# Confounding bias from linked tool routing

**Claim.** Lots pass an implanter (A1 or A2), then an anneal furnace (B1 or B2). If lot yield is additive in the two tools, the expected raw yield difference between the furnaces is

$$D_B=\Delta_B+\Delta_A\,\big[P(A_1\mid B_1)-P(A_1\mid B_2)\big].$$

Both effects are taken as tool 1 minus tool 2. The second term is the confounding bias.

## 1. Premises and conventions

**Routing.** Each lot uses one implanter and one furnace, and all lots have equal weight. Let $n_{ij}$ be the number of lots on the route $A_i\to B_j$, with totals

$$n_{i\cdot}=n_{i1}+n_{i2},\qquad n_{\cdot j}=n_{1j}+n_{2j}.$$

All four totals are positive. Conditional probabilities are lot fractions:

$$P(A_i\mid B_j)=\frac{n_{ij}}{n_{\cdot j}},\qquad P(B_j\mid A_i)=\frac{n_{ij}}{n_{i\cdot}}.$$

**Additive yield.** Lot $k$, on the route $A_i\to B_j$, has yield

$$Y_k=\mu+\alpha_i+\beta_j+\varepsilon_k .$$

The residual $\varepsilon_k$ belongs to the lot and stays the same if the lot is rerouted.

**Residuals unrelated to routing.** Given the routes of all lots, $E[\varepsilon_k]=0$ for every $k$. All expectations below are taken at fixed routes.

**True effects.** Move a lot from B2 to B1 and keep its implanter. By additivity its yield changes by

$$\Delta_B=\beta_1-\beta_2 .$$

Likewise $\Delta_A=\alpha_1-\alpha_2$ is the change on moving a lot from A2 to A1 with its furnace kept.

## 2. Derivation

**Step 1: average over one furnace.** Of the $n_{\cdot j}$ lots in furnace $B_j$, $n_{1j}$ carry $\alpha_1$ and $n_{2j}$ carry $\alpha_2$. All carry $\mu+\beta_j$. Hence

$$\bar Y_{B_j}=\mu+\beta_j+\sum_i\alpha_i\,P(A_i\mid B_j)+\bar\varepsilon_{B_j},$$

where $\bar\varepsilon_{B_j}$ is the mean residual of those lots.

**Step 2: subtract.** The constant $\mu$ cancels:

$$\bar Y_{B_1}-\bar Y_{B_2}=\Delta_B+\sum_i\alpha_i\big[P(A_i\mid B_1)-P(A_i\mid B_2)\big]+\bar\varepsilon_{B_1}-\bar\varepsilon_{B_2}.$$

**Step 3: use the two-tool constraint.** Since $P(A_2\mid B_j)=1-P(A_1\mid B_j)$, the bracket for $i=2$ is minus the bracket for $i=1$. Define

$$\delta=P(A_1\mid B_1)-P(A_1\mid B_2).$$

The sum becomes $\alpha_1\delta-\alpha_2\delta=\Delta_A\,\delta$.

**Step 4: take the expectation.** The mean residuals have expectation zero, so

$$\boxed{D_B\equiv E[\bar Y_{B_1}-\bar Y_{B_2}]=\Delta_B+\Delta_A\,\delta}$$

**More implanters.** Steps 1 and 2 hold for any number of tools at step A. The bias is then $\sum_i\alpha_i[P(A_i\mid B_1)-P(A_i\mid B_2)]$. The brackets sum to zero, so adding a constant to every $\alpha_i$ leaves the bias unchanged.

## 3. What the bias term says

**When it vanishes.** Over a common denominator,

$$\delta=\frac{n_{11}(n_{12}+n_{22})-n_{12}(n_{11}+n_{21})}{n_{\cdot1}n_{\cdot2}}=\frac{n_{11}n_{22}-n_{12}n_{21}}{n_{\cdot1}n_{\cdot2}} .$$

The bias is zero if and only if $\Delta_A=0$ or $n_{11}n_{22}=n_{12}n_{21}$. The second condition means that both furnaces receive the same implanter mix.

**How large it can be.** $\delta$ is a difference of two fractions, so $|\delta|\le1$ and the bias is at most $|\Delta_A|$ in magnitude.

**False alarm.** If $\Delta_B=0$, then $D_B=\Delta_A\delta$: identical furnaces show an expected difference inherited from the implanters.

**Sign reversal.** For $\Delta_B\neq0$, divide the result by $\Delta_B$:

$$\frac{D_B}{\Delta_B}=1+\frac{\Delta_A\delta}{\Delta_B}.$$

The raw comparison points to the wrong furnace, in expectation, exactly when $-\Delta_A\delta/\Delta_B>1$.

**More lots do not help.** Let the residuals also be independent with common variance $\sigma^2$. Each furnace mean then has variance $n_{\cdot j}\,\sigma^2/n_{\cdot j}^2=\sigma^2/n_{\cdot j}$, and the standard error of the raw difference is

$$s=\sigma\sqrt{\frac1{n_{\cdot1}}+\frac1{n_{\cdot2}}}.$$

Multiply all $n_{ij}$ by a common factor: $s$ shrinks, while $\delta$ and the bias stay fixed. A nonzero bias therefore grows relative to the standard error.

## 4. Recovering the true effect

**Within one implanter.** If $A_i$ feeds both furnaces, compare its lots only. The term $\alpha_i$ is common to both groups and cancels:

$$E[\bar Y_{A_iB_1}-\bar Y_{A_iB_2}]=\beta_1-\beta_2=\Delta_B .$$

**From the two raw differences.** The premises are symmetric in A and B. Exchanging the roles gives the expected raw implanter difference

$$D_A=\Delta_A+\Delta_B\,\delta',\qquad \delta'=P(B_1\mid A_1)-P(B_1\mid A_2)=\frac{n_{11}n_{22}-n_{12}n_{21}}{n_{1\cdot}n_{2\cdot}} .$$

Subtract $\delta D_A$ from $D_B$. The terms in $\Delta_A$ cancel:

$$D_B-\delta D_A=\Delta_B(1-\delta\delta').$$

If $\delta\delta'\neq1$, this gives

$$\Delta_B=\frac{D_B-\delta D_A}{1-\delta\delta'},\qquad \Delta_A=\frac{D_A-\delta' D_B}{1-\delta\delta'} ,$$

the second by the same exchange of roles.

**When recovery is possible.** $\delta$ and $\delta'$ share a numerator, so $\delta\delta'\ge0$. Both are at most 1 in magnitude, so $\delta\delta'=1$ requires $|\delta|=1$. One furnace then receives only A1 lots and the other only A2 lots. Conversely, under such routing $\delta=\delta'=\pm1$, and

$$D_B=\Delta_B\pm\Delta_A=\pm D_A .$$

The two raw differences then supply a single equation for two unknowns. If at least three of the four routes carry lots, $\delta\delta'<1$ and both effects can be recovered.

## 5. Where additivity enters

Drop additivity and let $m_{ij}$ be the expected yield on the route $A_i\to B_j$. Then

$$D_B=\sum_iP(A_i\mid B_1)\,m_{i1}-\sum_iP(A_i\mid B_2)\,m_{i2}.$$

Add and subtract $\sum_iP(A_i\mid B_1)\,m_{i2}$, and use the two-tool constraint again:

$$D_B=\sum_iP(A_i\mid B_1)\,(m_{i1}-m_{i2})+(m_{12}-m_{22})\,\delta .$$

The first term averages the furnace effect over the implanter mix of B1. The second contains the implanter effect at B2. Additivity makes $m_{i1}-m_{i2}=\Delta_B$ for both implanters and $m_{12}-m_{22}=\Delta_A$, which restores the boxed result.

## 6. Numerical illustration: implanter and anneal furnace

A model product family has these lot counts:

| | Furnace B1 | Furnace B2 |
|---|---|---|
| Implanter A1 | 90 | 20 |
| Implanter A2 | 30 | 60 |

**Assumed parameters.** The expected yield on A2 → B2 is 92 %. A1 lowers yield by 4 percentage points relative to A2. B1 raises it by 1 percentage point relative to B2. The residuals are independent with standard deviation 3 percentage points. Thus $\Delta_A$ = −4 and $\Delta_B$ = 1 percentage points.

**Routing imbalance.**

- $P(A_1\mid B_1)$ = 0.750
- $P(A_1\mid B_2)$ = 0.250
- $\delta$ = 0.500

**Expected yields by route**, from additivity:

| | Furnace B1 | Furnace B2 |
|---|---|---|
| Implanter A1 | 89.0 % | 88.0 % |
| Implanter A2 | 93.0 % | 92.0 % |

**Raw comparison.** Weighting these yields by the lot counts gives 90.00 % for B1 and 91.00 % for B2. The expected raw difference is −1 percentage points. The boxed result gives the same value: the true effect of 1 plus a bias of −2. The better furnace looks worse.

$\delta$ varies from −1 to 1 in the plot of the expected raw difference $D_B$, with $\Delta_A$ = −4 and $\Delta_B$ = 1 percentage points held fixed. The raw difference equals the true effect only at $\delta=0$, and it has the wrong sign for every $\delta$ above 0.250. The routing in the lot table lies in that range.

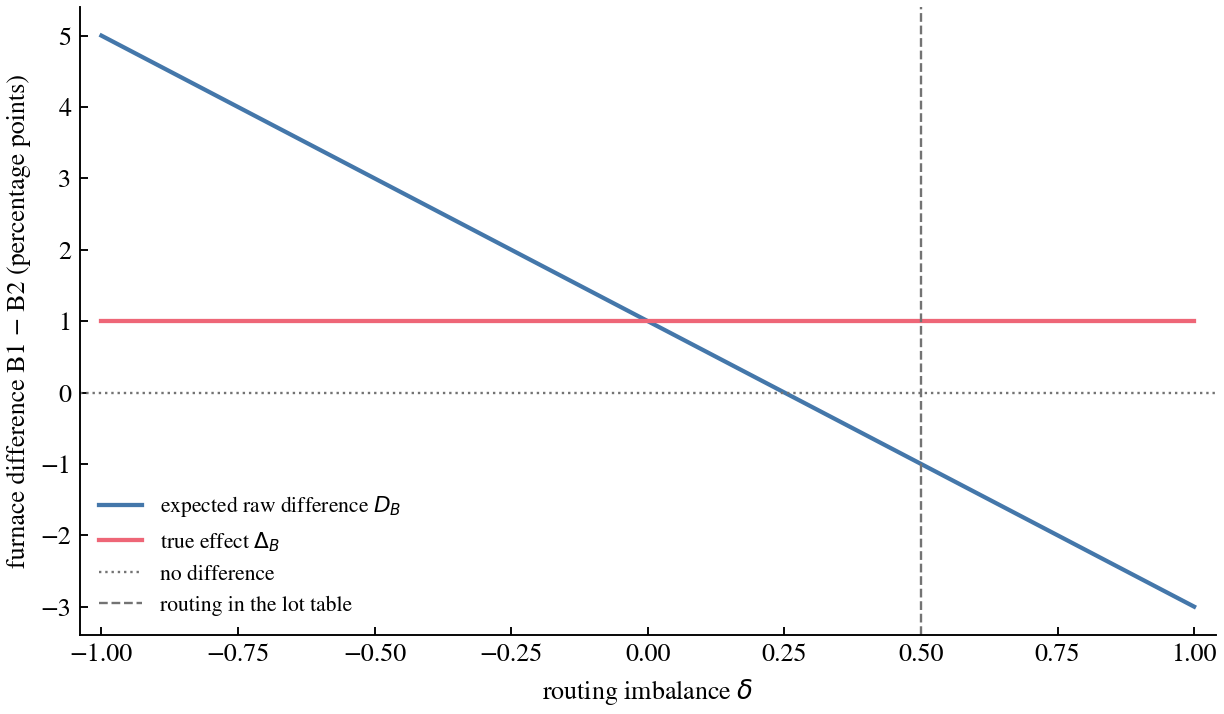

**Apparent significance.** The standard error is $s$ = 0.433 percentage points. The expected raw difference lies 2.31 standard errors below zero, on the wrong side.

**Correction.** The expected raw implanter difference is $D_A$ = −3.52 percentage points, and $\delta'$ = 0.485. Then

$$\Delta_B=\frac{D_B-\delta D_A}{1-\delta\delta'}$$

returns 1 percentage points, the assumed furnace effect. Within either implanter row of the yield table, B1 minus B2 gives the same value.